# Berry curvature as a sum over bands, and the band sum rule

## 1. Premises and conventions

I want the Berry curvature of a band in a form that needs the eigenvalues and eigenvectors at a single wave vector and no derivative of an eigenvector. I start from three premises.

- **P1.** The Bloch Hamiltonian $H(\mathbf k)$ is a Hermitian $N\times N$ matrix, with $N$ finite, and depends smoothly on $\mathbf k=(k_x,k_y)$.
- **P2.** It is written in an orthonormal basis that I treat as independent of $\mathbf k$, so derivatives act on matrix entries and vector components.
- **P3.** In the region of the $\mathbf k$ plane considered, the band $n$ under study is non-degenerate: $E_n\neq E_m$ for every $m\neq n$.

The other eigenvalues may coincide among themselves unless I say otherwise. By the spectral theorem there is at each $\mathbf k$ a complete orthonormal set of eigenvectors,

$$H|m\rangle=E_m|m\rangle,\qquad \langle m|l\rangle=\delta_{ml},\qquad \sum_m|m\rangle\langle m|=1. \tag{1}$$

A simple eigenvalue of a smooth Hermitian matrix is itself smooth, and its normalised eigenvector can be chosen smooth in a neighbourhood of each point. I make such a choice for $|n\rangle$, and write $\partial_a=\partial/\partial k_a$ and $|\partial_a n\rangle=\partial_a|n\rangle$ for $a=x,y$.

My sign convention for the Berry connection and curvature is

$$\mathbf A_n=i\langle n|\nabla_{\mathbf k}n\rangle,\qquad \Omega_n=\partial_xA_{n,y}-\partial_yA_{n,x}. \tag{2}$$

The connection is a length and the curvature an area. By Stokes' theorem, if $|n\rangle$ is smooth on a region $S$, the Berry phase around its counterclockwise boundary equals the flux of the curvature:

$$\oint_{\partial S}\mathbf A_n\cdot \mathrm d\mathbf k=\int_S\Omega_n\,\mathrm d^2k. \tag{3}$$

I abbreviate the matrix elements of the derivatives of $H$ as

$$X_{ml}=\langle m|\partial_xH|l\rangle,\qquad Y_{ml}=\langle m|\partial_yH|l\rangle. \tag{4}$$

The derivative of a Hermitian matrix with respect to a real variable is Hermitian, so $X_{lm}=X_{ml}^*$ and $Y_{lm}=Y_{ml}^*$.

## 2. The curvature as an overlap of derivatives

Differentiating $\langle n|n\rangle=1$ gives

$$\langle\partial_an|n\rangle+\langle n|\partial_an\rangle=0.$$

The two terms are complex conjugates of each other, so each is imaginary and $\mathbf A_n$ is real. In terms of the connection, $\langle n|\partial_an\rangle=-iA_{n,a}$ and $\langle\partial_an|n\rangle=iA_{n,a}$.

Next I take the curl in (2) with the product rule:

$$\Omega_n=i\left[\langle\partial_xn|\partial_yn\rangle+\langle n|\partial_x\partial_yn\rangle-\langle\partial_yn|\partial_xn\rangle-\langle n|\partial_y\partial_xn\rangle\right].$$

The mixed second derivatives cancel because $|n\rangle$ is smooth. What remains has the form $i(z-z^*)=-2\,\mathrm{Im}\,z$, hence

$$\Omega_n=-2\,\mathrm{Im}\,\langle\partial_xn|\partial_yn\rangle. \tag{5}$$

I insert the completeness relation of (1) between the two derivatives. The term $m=n$ is $(iA_{n,x})(-iA_{n,y})=A_{n,x}A_{n,y}$, which is real and drops out of the imaginary part. Therefore

$$\Omega_n=-2\,\mathrm{Im}\sum_{m\neq n}\langle\partial_xn|m\rangle\langle m|\partial_yn\rangle. \tag{6}$$

The curvature is thus fixed by the components of $|\partial_an\rangle$ orthogonal to $|n\rangle$. I have not differentiated any $|m\rangle$ with $m\neq n$, so those vectors need not be smooth.

## 3. Removing the derivatives of the state

To find the orthogonal components I differentiate the eigenvalue equation of band $n$:

$$(\partial_aH)|n\rangle+H|\partial_an\rangle=(\partial_aE_n)|n\rangle+E_n|\partial_an\rangle.$$

I multiply from the left by $\langle m|$ and use $\langle m|H=E_m\langle m|$, which follows from Hermiticity:

$$\langle m|\partial_aH|n\rangle=\delta_{mn}\,\partial_aE_n+(E_n-E_m)\langle m|\partial_an\rangle.$$

For $m=n$ this is the Hellmann–Feynman theorem, $\langle n|\partial_aH|n\rangle=\partial_aE_n$. For $m\neq n$, P3 lets me divide by the energy difference:

$$\langle m|\partial_an\rangle=\frac{\langle m|\partial_aH|n\rangle}{E_n-E_m}. \tag{7}$$

The second factor in (6) is then $Y_{mn}/(E_n-E_m)$. The first is the complex conjugate of (7) with $a=x$, namely $X_{nm}/(E_n-E_m)$. The denominator is real and keeps its sign under conjugation, so the two denominators multiply to a square:

$$\boxed{\;\Omega_n=-2\,\mathrm{Im}\sum_{m\neq n}\frac{\langle n|\partial_xH|m\rangle\langle m|\partial_yH|n\rangle}{(E_n-E_m)^2}\;} \tag{8}$$

This is the Kubo-type formula, valid under P1 to P3.

Adding a multiple of the unit matrix, $\epsilon(\mathbf k)\,1$, to $H$ changes neither the energy differences nor the off-diagonal elements $X_{nm}$ and $Y_{mn}$. A dispersion common to all bands therefore leaves (8) unchanged.

## 4. Gauge invariance

Equation (1) leaves the phase of each eigenvector free. Under $|m\rangle\to e^{i\chi_m(\mathbf k)}|m\rangle$ with smooth real $\chi_n$, the definition (2) gives

$$\mathbf A_n\to\mathbf A_n-\nabla_{\mathbf k}\chi_n.$$

The curl of a gradient vanishes, so $\Omega_n$ is unchanged. In (8) the invariance holds term by term, because

$$X_{nm}\to e^{i(\chi_m-\chi_n)}X_{nm},\qquad Y_{mn}\to e^{i(\chi_n-\chi_m)}Y_{mn},$$

and the two phases cancel in the product. No derivative of a phase enters here. I needed a smooth gauge to derive (8), but I may evaluate it with eigenvectors whose phases are unrelated from one $\mathbf k$ to the next.

If some of the other bands are degenerate, their eigenvectors can also be mixed by a unitary matrix. To cover this freedom I define

$$P_n=|n\rangle\langle n|,\qquad Q_n=\sum_{m\neq n}\frac{|m\rangle\langle m|}{(E_n-E_m)^2},$$

and write (8) as

$$\Omega_n=-2\,\mathrm{Im}\,\mathrm{Tr}\left[P_n\,(\partial_xH)\,Q_n\,(\partial_yH)\right]. \tag{9}$$

All states of a degenerate level have the same denominator, so they enter $Q_n$ through the projector on that level. A projector does not depend on the basis chosen in its subspace, and neither does (9).

## 5. The band sum rule

### Cancellation in pairs

For two states of different energy I define

$$F_{nm}=-2\,\frac{\mathrm{Im}\,(X_{nm}Y_{mn})}{(E_n-E_m)^2},\qquad\text{so that}\qquad \Omega_n=\sum_{m\neq n}F_{nm}. \tag{10}$$

Exchanging $n$ and $m$ leaves the denominator as it is. It turns the product in the numerator into $X_{mn}Y_{nm}=(X_{nm}Y_{mn})^*$, whose imaginary part has the opposite sign. Hence

$$F_{mn}=-F_{nm}. \tag{11}$$

Now let all $N$ eigenvalues be non-degenerate at the point $\mathbf k$, so that (8) applies to each band. The double sum is finite by P1, and I may arrange it in pairs:

$$\boxed{\;\sum_{n=1}^N\Omega_n(\mathbf k)=\sum_{n<m}\left(F_{nm}+F_{mn}\right)=0\;} \tag{12}$$

The rule holds at each such $\mathbf k$ separately, before any integration. If $H$ is periodic over a Brillouin zone and the bands are non-degenerate throughout it, integration of (12) shows that the Chern numbers $C_n=(2\pi)^{-1}\int_{\rm BZ}\Omega_n\,\mathrm d^2k$ add up to zero.

### A second proof from the connection

Let $U(\mathbf k)$ be the unitary matrix whose columns are the $N$ eigenvectors, each chosen locally smooth. The diagonal elements of $iU^\dagger\nabla_{\mathbf k}U$ are the connections $\mathbf A_n$. I write $\det U=e^{i\vartheta}$ with real $\vartheta$ and use Jacobi's formula for the derivative of a determinant:

$$\sum_n\mathbf A_n=i\,\mathrm{Tr}\left(U^\dagger\nabla_{\mathbf k}U\right)=i\,\nabla_{\mathbf k}\ln\det U=-\nabla_{\mathbf k}\vartheta. \tag{13}$$

The total connection is a gradient. Its curl vanishes, which is (12) again, obtained without (8).

### Groups of bands

To treat partial sums and degeneracies, I take a group $G$ of bands that may touch each other but are separated in energy from all the rest. The projector $P=\sum_{n\in G}|n\rangle\langle n|$ is then smooth, since it is a contour integral of the resolvent of $H$ around the eigenvalues of the group. I define the curvature of the group by

$$\Omega_G=-2\,\mathrm{Im}\,\mathrm{Tr}\left[P\,(\partial_xP)(\partial_yP)\right].$$

Differentiating $P^2=P$ and multiplying by $P$ on both sides gives $P(\partial_aP)P=0$, so $\partial_aP$ has no matrix elements within the group. Differentiating $[H,P]=0$ gives $[\partial_aH,P]+[H,\partial_aP]=0$. Its element between $m\notin G$ and $n\in G$ yields

$$\langle m|\partial_aP|n\rangle=\frac{\langle m|\partial_aH|n\rangle}{E_n-E_m}.$$

Inserting the completeness relation between $\partial_xP$ and $\partial_yP$, I find

$$\Omega_G=\sum_{n\in G}\;\sum_{m\notin G}F_{nm}. \tag{14}$$

Where the bands of the group are non-degenerate, (14) equals $\sum_{n\in G}\Omega_n$, because the internal pairs cancel by (11). It stays finite where they touch, since no internal energy difference appears in it.

If I divide the whole spectrum into separated groups, each pair in (14) occurs twice with opposite signs, so $\sum_G\Omega_G=0$. This is the sum rule in the presence of degeneracies. For a subset of the bands the sum need not vanish: by (14) it is set by the coupling to the bands left out.

## 6. Where the curvature is large

### A bound

Let $g_n=\min_{m\neq n}|E_n-E_m|$ be the distance to the nearest band. I replace every denominator in (8) by $g_n^2$, use $|\mathrm{Im}\,z|\le|z|$, and apply the Cauchy–Schwarz inequality to the sum:

$$|\Omega_n|\le\frac{2\,s_xs_y}{g_n^2},\qquad s_a^2=\sum_{m\neq n}\left|\langle m|\partial_aH|n\rangle\right|^2. \tag{15}$$

By completeness, $s_a^2=\langle n|(\partial_aH)^2|n\rangle-(\partial_aE_n)^2$, so $s_a$ does not exceed the operator norm of $\partial_aH$. With bounded derivatives of $H$, a large curvature therefore requires a small gap. To see whether a small gap produces a peak, I need the numerator as well.

### Two bands

For $N=2$ I expand in the Pauli matrices:

$$H=d_0(\mathbf k)\,1+\mathbf d(\mathbf k)\cdot\boldsymbol\sigma,\qquad E_\pm=d_0\pm\lambda,\qquad\lambda=|\mathbf d|.$$

P3 requires $\lambda>0$, and $d_0$ drops out by Section 3. At the chosen $\mathbf k$ I put $\mathbf a=\partial_x\mathbf d$ and $\mathbf b=\partial_y\mathbf d$. I then rotate the spin axes, by a constant proper rotation, so that the third axis lies along $\mathbf d$ at that point. The eigenvectors become $|+\rangle=(1,0)^T$ and $|-\rangle=(0,1)^T$, and

$$X_{+-}=a_1-ia_2,\qquad Y_{-+}=b_1+ib_2.$$

The imaginary part of their product is

$$\mathrm{Im}\,(X_{+-}Y_{-+})=a_1b_2-a_2b_1=\frac{\mathbf d\cdot(\mathbf a\times\mathbf b)}{\lambda}.$$

The last form is invariant under proper rotations, so it holds in the original axes too. With $(E_+-E_-)^2=4\lambda^2$, equations (8) and (11) give

$$\Omega_\pm=\mp\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{2\lambda^3}. \tag{16}$$

### Two kinds of avoided crossing

First I take a linear crossing opened by a constant $\Delta\neq0$. Here $(d_x,d_y)^T=M\mathbf k$ with a constant real $2\times2$ matrix $M$, and $d_z=\Delta$. The cross product in (16) points along $z$ and has the component $\det M$, so

$$\Omega_\pm=\mp\frac{\Delta\det M}{2\left(\Delta^2+|M\mathbf k|^2\right)^{3/2}}. \tag{17}$$

For $\det M\neq0$ the magnitude varies as the inverse cube of the gap $2\lambda$ and peaks at $\mathbf k=0$, where the gap is smallest. For $\det M=0$ the curvature vanishes, however small the gap.

Second, I take a quadratic touching opened in the same way, $\mathbf d=\left(c(k_x^2-k_y^2),\,2ck_xk_y,\,\Delta\right)$ with real $c\neq0$. With $k=|\mathbf k|$, the cross product has the $z$ component $4c^2k^2$, and

$$\Omega_\pm=\mp\frac{2c^2\Delta\,k^2}{\left(\Delta^2+c^2k^4\right)^{3/2}}.$$

This vanishes at the point of smallest gap. A peak at the avoided crossing thus follows for the gapped linear crossing (17) with $\det M\neq0$, and does not follow from a small gap as such.

## 7. The link to the Hall response

For this step I add premises. The electrons are independent, have charge $-e$ with $e>0$, and are not scattered. All bands are non-degenerate. The position operator acts as $i\nabla_{\mathbf k}$ on the components in the basis of P2, so the velocity is $\mathbf v=(i/\hbar)[H,\mathbf r]=\hbar^{-1}\nabla_{\mathbf k}H$.

A uniform electric field $\mathcal E$ along $y$, switched on slowly, adds $e\mathcal E\,y$ to the energy. The part of this term within a band moves the electron through $\mathbf k$ space without mixing bands. The part between bands has the elements $ie\mathcal E\langle m|\partial_yn\rangle$. First-order perturbation theory brings one energy denominator and (7) brings another:

$$|\tilde n\rangle=|n\rangle+ie\mathcal E\sum_{m\neq n}\frac{Y_{mn}}{(E_n-E_m)^2}\,|m\rangle.$$

To first order in $\mathcal E$, the mixing changes the velocity along $x$ by

$$\delta v_x=\frac2\hbar\,\mathrm{Re}\sum_{m\neq n}\frac{ie\mathcal E\,X_{nm}Y_{mn}}{(E_n-E_m)^2}=\frac{e\mathcal E}{\hbar}\,\Omega_n,$$

where I used $\mathrm{Re}\,(iz)=-\mathrm{Im}\,z$ and (8). I multiply by $-e$ and sum over the states with their equilibrium occupations $f_n(\mathbf k)$. The resulting sheet current defines the intrinsic Hall conductivity through $j_x=\sigma_{xy}\mathcal E$:

$$\sigma_{xy}=-\frac{e^2}{\hbar}\int\frac{\mathrm d^2k}{(2\pi)^2}\sum_nf_n\Omega_n=-\frac{e^2}{\hbar}\int\frac{\mathrm d^2k}{(2\pi)^2}\sum_{n<m}(f_n-f_m)F_{nm}. \tag{18}$$

The second form follows from (11). It is the interband Kubo formula, with velocity matrix elements over squared energy differences. It shows what the sum rule means for transport: a wave vector at which all $N$ bands are equally occupied contributes nothing to $\sigma_{xy}$.

## 8. A Rashba surface state with an exchange gap

I model a surface state of a contact metal by a parabolic band with effective mass $m^*$, a Rashba coupling $\alpha$, and an exchange energy $\Delta$ for a magnetisation along the surface normal $z$. All three are positive. In the basis of spin up and spin down along $z$,

$$H=\frac{\hbar^2k^2}{2m^*}\,1+\alpha\,(k_y\sigma_x-k_x\sigma_y)+\Delta\,\sigma_z. \tag{19}$$

Here $\mathbf d=(\alpha k_y,-\alpha k_x,\Delta)$, and the bands are

$$E_\pm=\frac{\hbar^2k^2}{2m^*}\pm\lambda,\qquad\lambda=\sqrt{\Delta^2+\alpha^2k^2}.$$

The gap at fixed $\mathbf k$ is at least $2\Delta$, so P3 holds everywhere. This is the linear case (17) with $\det M=\alpha^2$:

$$\Omega_\pm(k)=\mp\frac{\alpha^2\Delta}{2\lambda^3}=\mp\frac{\Omega_0}{\left(1+k^2/k_\Delta^2\right)^{3/2}},\qquad\Omega_0=\frac{\alpha^2}{2\Delta^2},\qquad k_\Delta=\frac\Delta\alpha. \tag{20}$$

The magnitude falls to half its peak value at $k_{1/2}=k_\Delta\sqrt{2^{2/3}-1}$. At $k=0$ I have $s_x=s_y=\alpha$ and a gap $2\Delta$, so the peak $\Omega_0$ reaches the bound (15).

### Check against the definition

Normalised eigenvectors of (19), smooth in the whole plane, are

$$|+\rangle=\frac{1}{\sqrt{2\lambda(\lambda+\Delta)}}\begin{pmatrix}\lambda+\Delta\\ \alpha(k_y-ik_x)\end{pmatrix},\qquad|-\rangle=\frac{1}{\sqrt{2\lambda(\lambda+\Delta)}}\begin{pmatrix}-\alpha(k_y+ik_x)\\ \lambda+\Delta\end{pmatrix}.$$

Since $\langle n|\nabla_{\mathbf k}n\rangle$ is imaginary, $\mathbf A_n=-\mathrm{Im}\,\langle n|\nabla_{\mathbf k}n\rangle$. The real component and the derivative of the real normalisation factor add nothing to this imaginary part. With $\alpha^2k^2=(\lambda-\Delta)(\lambda+\Delta)$ I obtain

$$\mathbf A_\pm=\mp\frac{\alpha^2\,(-k_y,\,k_x)}{2\lambda(\lambda+\Delta)}=\mp\frac{1}{2k}\left(1-\frac\Delta\lambda\right)\hat{\boldsymbol\varphi},$$

where $\hat{\boldsymbol\varphi}$ is the counterclockwise azimuthal unit vector. The curl is $k^{-1}\,\mathrm d(kA_\varphi)/\mathrm dk$, and with $\mathrm d\lambda/\mathrm dk=\alpha^2k/\lambda$ it equals $\mp\alpha^2\Delta/(2\lambda^3)$, as in (20). The matrix with columns $|+\rangle$ and $|-\rangle$ has determinant 1, and the two connections add up to zero, as (13) requires.

### Flux through a disc

Using $\alpha^2k\,\mathrm dk=\lambda\,\mathrm d\lambda$, the flux through a disc of radius $k$ is

$$\Phi_\pm(k)=\mp\pi\Delta\int_\Delta^{\lambda}\frac{\mathrm d\lambda'}{\lambda'^2}=\mp\pi\left(1-\frac\Delta\lambda\right). \tag{21}$$

It equals $2\pi kA_\varphi$, in agreement with (3). As $k\to\infty$ it tends to $\mp\pi$ for any positive $\Delta$. A smaller exchange energy makes the peak higher and narrower at a fixed total flux.

### Both bands occupied

I take zero temperature and a Fermi energy $E_F>\Delta$, measured from the middle of the gap at $k=0$. With $\epsilon_R=m^*\alpha^2/\hbar^2$, the band energies are $E_\pm=(\lambda^2-\Delta^2)/(2\epsilon_R)\pm\lambda$. For each band, $E_\pm=E_F$ is a quadratic equation in $\lambda$ with one positive root:

$$\lambda_\pm=\sqrt{\epsilon_R^2+2\epsilon_RE_F+\Delta^2}\mp\epsilon_R,\qquad k_\pm=\frac{\sqrt{\lambda_\pm^2-\Delta^2}}{\alpha}. \tag{22}$$

For $E_F>\Delta$ both roots exceed $\Delta$. The occupied states of the two bands then fill discs of radii $k_+<k_-$. Inside $k_+$ both bands are occupied and their curvatures cancel by (12). What remains of (18) is the flux of the lower band through the ring between the two Fermi circles. With $h=2\pi\hbar$,

$$\sigma_{xy}=-\frac{e^2}{h}\,\frac{\Phi_+(k_+)+\Phi_-(k_-)}{2\pi}=-\frac{e^2}{2h}\left(\frac{\Delta}{\lambda_+}-\frac{\Delta}{\lambda_-}\right).$$

From (22), $\lambda_--\lambda_+=2\epsilon_R$ and $\lambda_+\lambda_-=2\epsilon_RE_F+\Delta^2$, so

$$\sigma_{xy}=-\frac{e^2}{h}\,\frac{\epsilon_R\,\Delta}{2\epsilon_RE_F+\Delta^2}. \tag{23}$$

## 9. Numerical illustration

I assume four round parameters for the surface state: a mass ratio $m^*/m_e$ of 0.25, a Rashba coupling $\alpha$ of 0.4 eV Å, an exchange energy $\Delta$ of 10 meV, and a Fermi energy $E_F$ of 400 meV. The results belong to this model and are not values for Au(111) or any other real surface.

The energy $\epsilon_R$ is 5.25 meV and the wave number $k_\Delta$ is 0.250 nm⁻¹. The curvature peaks at $\Omega_0$ = 8 nm² and falls to half of this at 0.192 nm⁻¹.

I evaluate (8) directly at $\mathbf k=(k_\Delta,0)$. For the lower band the product of matrix elements is $X_{-+}Y_{+-}=-i\alpha^2/\sqrt2$, with imaginary part −1131 meV² nm². The gap there is $2\sqrt2\,\Delta$, or 28.3 meV. Multiplying the imaginary part by $-2$ and dividing by the squared gap gives $\Omega_-$ = 2.83 nm². For the upper band the product is the complex conjugate, which gives $\Omega_+$ = −2.83 nm², and the two add up to zero.

The curvatures of the two bands are mirror images at every $k$, as the sum rule (12) requires. I plot them from (20) for $\alpha$ = 0.4 eV Å and $\Delta$ = 10 meV, and mark the half-width $k_{1/2}$ and the Fermi radii $k_\pm$ for $m^*/m_e$ = 0.25 and $E_F$ = 400 meV. The peaks lie well inside $k_+$, where both bands are occupied and cancel, so $\sigma_{xy}$ comes only from the tail between $k_+$ and $k_-$, where $\Omega_-$ has fallen to 0.45 % of its peak value or less.

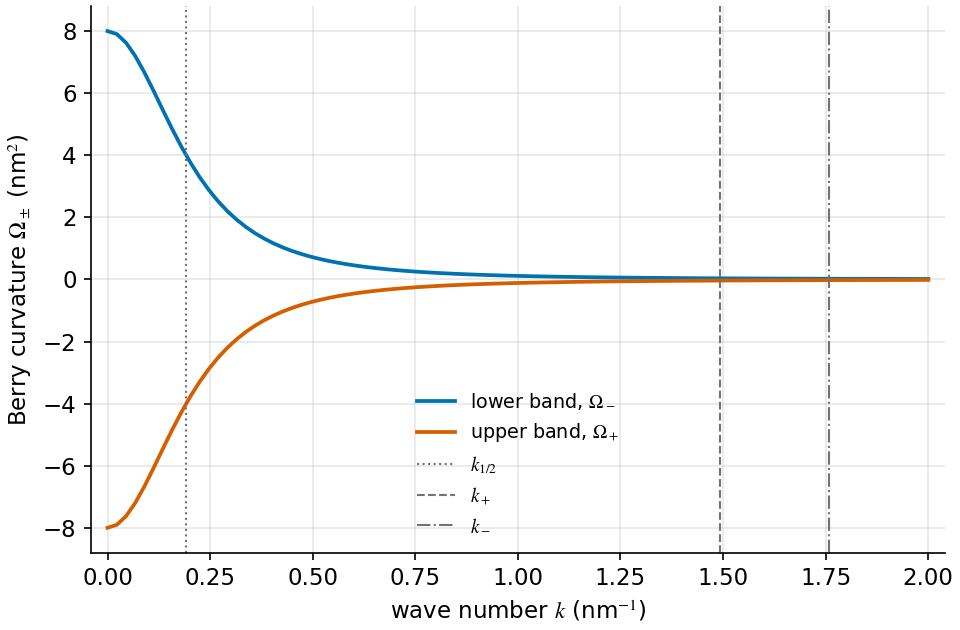

Equations (20) to (22) give the values from the centre of the band out to the two Fermi circles:

| Point | $k$ (nm⁻¹) | Gap $2\lambda$ (meV) | $\Omega_-=-\Omega_+$ (nm²) | $\Phi_-/2\pi$ |
|---|---|---|---|---|
| centre | 0 | 20 | 8 | 0 |
| $k_\Delta$ | 0.250 | 28.3 | 2.83 | 0.146 |
| $2k_\Delta$ | 0.500 | 44.7 | 0.716 | 0.276 |
| $k_+$ | 1.49 | 121 | 0.0361 | 0.417 |
| $k_-$ | 1.76 | 142 | 0.0223 | 0.430 |

In units of $2\pi$, the occupied part of the lower band carries a flux of 0.4296 and the occupied part of the upper band a flux of −0.4174. The sum rule cancels everything inside $k_+$ and leaves the ring, whose flux is 0.0122 in the same units, or 2.84 % of that of the occupied lower band. By (23), the intrinsic Hall conductivity of the model is −0.0122 $e^2/h$, which is −4.73 × 10⁻⁷ S.